Dear Clara,

For your (111) indium phosphide facet near the melt meniscus, the question is how often a new layer starts as a twin instead of continuing the matrix. Below is first a **wrong** attempt, then its repair. No measured property of indium phosphide enters: the numbers belong to a model facet of that kind, with assumed parameters.

## Premises shared by both attempts

A nucleus is a circular disc of radius $r$, one layer of height $h$ thick. It lies wholly on the facet, so its rim does not touch the meniscus. The symbols are:

- $b$, the step energy per length of rim, equal for twin and matrix discs;
- $t>0$, the energy per area of the twin plane;
- $L>0$, the latent heat per volume of solid, independent of temperature;
- $T_m$, the melting temperature, and $T=T_m-\Delta T$, the facet temperature.

The melt has more entropy per volume of solid formed than the solid has, by $L/T_m$. Integrating this from $T$ to $T_m$ gives the free energy gained per volume on freezing, $L\,\Delta T/T_m$. Per area of one layer the gain is

$$d=\frac{hL\,\Delta T}{T_m}.$$

A matrix disc therefore changes the free energy by

$$G_m(r)=2\pi r b-\pi r^2 d .$$

Its maximum lies at $r_m=b/d$ and has the height $G_m^*=\pi b^2/d$. Nucleation rates are taken as $A\exp(-G^*/k_BT)$, with the same prefactor $A$ for both kinds of disc.

## The wrong attempt

**The twin's step energy, barrier and rate ratio in this section are wrong.**

The riser of the step has height $h$, so its energy per area is $b/h$. A twin costs a further $t$ per area. Add the two and multiply by $h$ to obtain a step energy for the twin:

$$b_w=h\left(\frac{b}{h}+t\right)=b+ht. \qquad\text{(wrong)}$$

Putting $b_w$ in place of $b$ gives the barrier $\pi(b+ht)^2/d$. Subtracting $G_m^*$ leads to the ratio of twin to matrix rates

$$\rho_w=\exp\left[-\frac{\pi h t\,(2b+ht)}{k_BT\,d}\right]. \qquad\text{(wrong)}$$

The units are right, and $\rho_w=1$ at $t=0$, so neither check catches the fault.

## The symptom

Let the disc become large. The wrong attempt makes a twin disc dearer than a matrix disc of the same radius by $2\pi r h t$. Per area of disc this is $2ht/r$, which tends to zero as $r\to\infty$. A wide twinned layer would thus carry no twin energy per area, although a twin plane of energy $t$ per area lies beneath all of it.

The same fault shows in the undercooling. The wrong barrier is finite for every $\Delta T>0$, so large twin discs would grow even where $d<t$. There, each added area costs more in twin plane than freezing returns.

## The faulty line

The fault is $b_w=b+ht$. It charges the twin energy to the riser, whose area is $2\pi r h$. The twin plane is the floor of the disc, whose area is $\pi r^2$. Its energy must therefore be subtracted from the driving force per area, and the step energy stays $b$.

## The mended derivation

With the twin plane under the disc,

$$G_t(r)=2\pi r b-\pi r^2 d+\pi r^2 t=2\pi r b-\pi r^2(d-t).$$

The slope is

$$\frac{dG_t}{dr}=2\pi b-2\pi r(d-t).$$

If $d\le t$, this slope is positive at every radius. The disc lowers its free energy by shrinking, and there is no critical size beyond which it grows. If $d>t$, the slope vanishes at

$$r_t=\frac{b}{d-t},\qquad G_t^*=\frac{\pi b^2}{d-t}.$$

A one-layer twin nucleus can therefore grow only for

$$\Delta T>\frac{t\,T_m}{hL}.$$

Above this threshold the difference of the barriers is

$$G_t^*-G_m^*=\pi b^2\left(\frac{1}{d-t}-\frac{1}{d}\right)=\frac{\pi b^2 t}{d(d-t)}.$$

The prefactors cancel, and the ratio of twin to matrix nucleation rates is

$$\boxed{\rho=\exp\left[-\frac{\pi b^2 t}{k_BT\,d\,(d-t)}\right],\qquad d>t.}$$

If nuclei of both kinds appear independently at these rates, the probability that a given nucleus is a twin is $p=\rho/(1+\rho)$.

Dividing the two logarithms, again for $d>t$, gives

$$\frac{\ln\rho_w}{\ln\rho}=\frac{h(2b+ht)(d-t)}{b^2}.$$

For $t\to0$ this tends to $2hd/b=2h/r_m$. A small twin energy therefore does not cure the slip: the exponent keeps a wrong factor unless $r_m$ happens to equal $2h$.

## Size of the error at your undercooling

The undercooling is 10 K. The assumed parameters of the model facet are:

- melting temperature $T_m$ = 1300 K;
- latent heat $L$ = 2 × 10⁹ J/m³;
- layer height $h$ = 0.34 nm;
- step energy $b$ = 2 × 10⁻¹¹ J/m;
- twin energy $t$ = 0.003 J/m².

They give $d$ = 0.00523 J/m², which exceeds $t$. The threshold undercooling is 5.74 K, so twin nuclei can grow. The matrix barrier is 13.5 $k_BT$.

To turn the ratio into a length, suppose that each layer spreads from a single nucleus and that the undercooling stays constant. The mean number of layers up to and including the first twin is then $1/p$, and the mean thickness is $h/p$.

| Quantity for the twin | Wrong attempt | Mended |
|---|---|---|
| Critical radius (nm) | 4.02 | 8.97 |
| Barrier ($k_BT$) | 14.9 | 31.6 |
| Rate ratio, twin to matrix | 0.244 | 1.32 × 10⁻⁸ |
| Probability $p$ | 0.196 | 1.32 × 10⁻⁸ |
| Mean thickness to first twin (mm) | 1.73 × 10⁻⁶ | 25.7 |

The wrong attempt overstates the rate ratio by a factor of 1.84 × 10⁷. Its exponent is 0.0778 times the right one.

The wrong ratio $\rho_w$ and the mended ratio $\rho$ are compared in the figure over a range of undercoolings above the threshold, with the five assumed parameters listed above held fixed. The mended ratio falls steeply towards the threshold, while the wrong one changes little. At larger undercoolings the two draw together, but the wrong one stays the higher throughout the range shown.

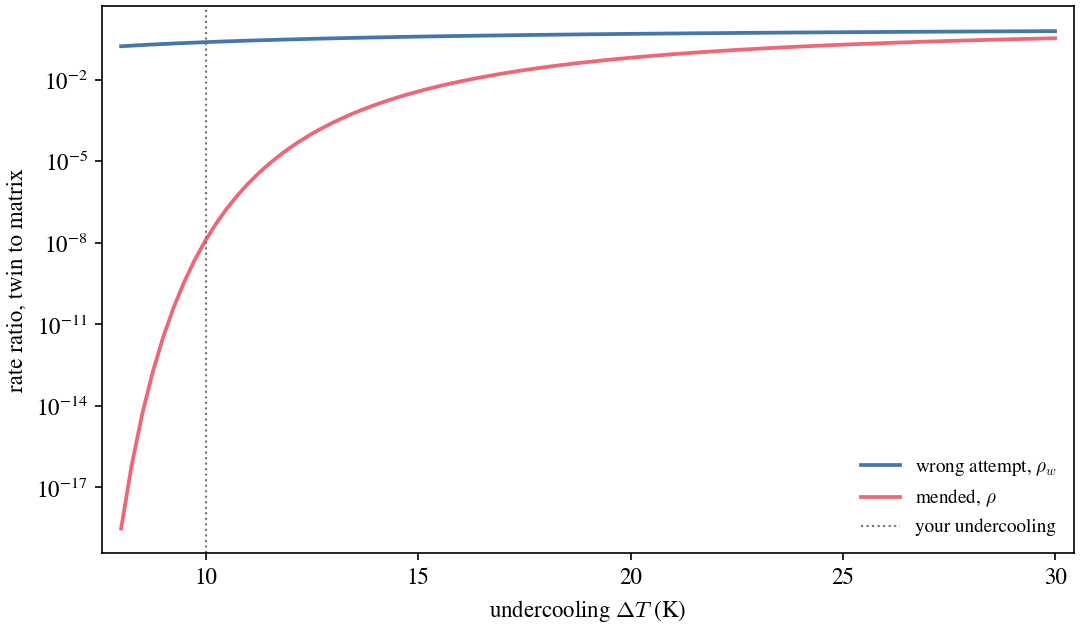

The error changes in kind if the twin energy exceeds $d$. Take a second assumed value, $t$ = 0.009 J/m², and leave the other parameters alone. The threshold rises to 17.2 K, above your undercooling, so no one-layer twin nucleus can grow in the model. The wrong attempt still reports a rate ratio of 0.0118.

For your facet, then, the first comparison to make is between $t$ and $d$. If $t$ is the smaller, the boxed ratio applies under the premises above; otherwise the rate of one-layer twin nucleation in this model is zero.

Yours,
Martin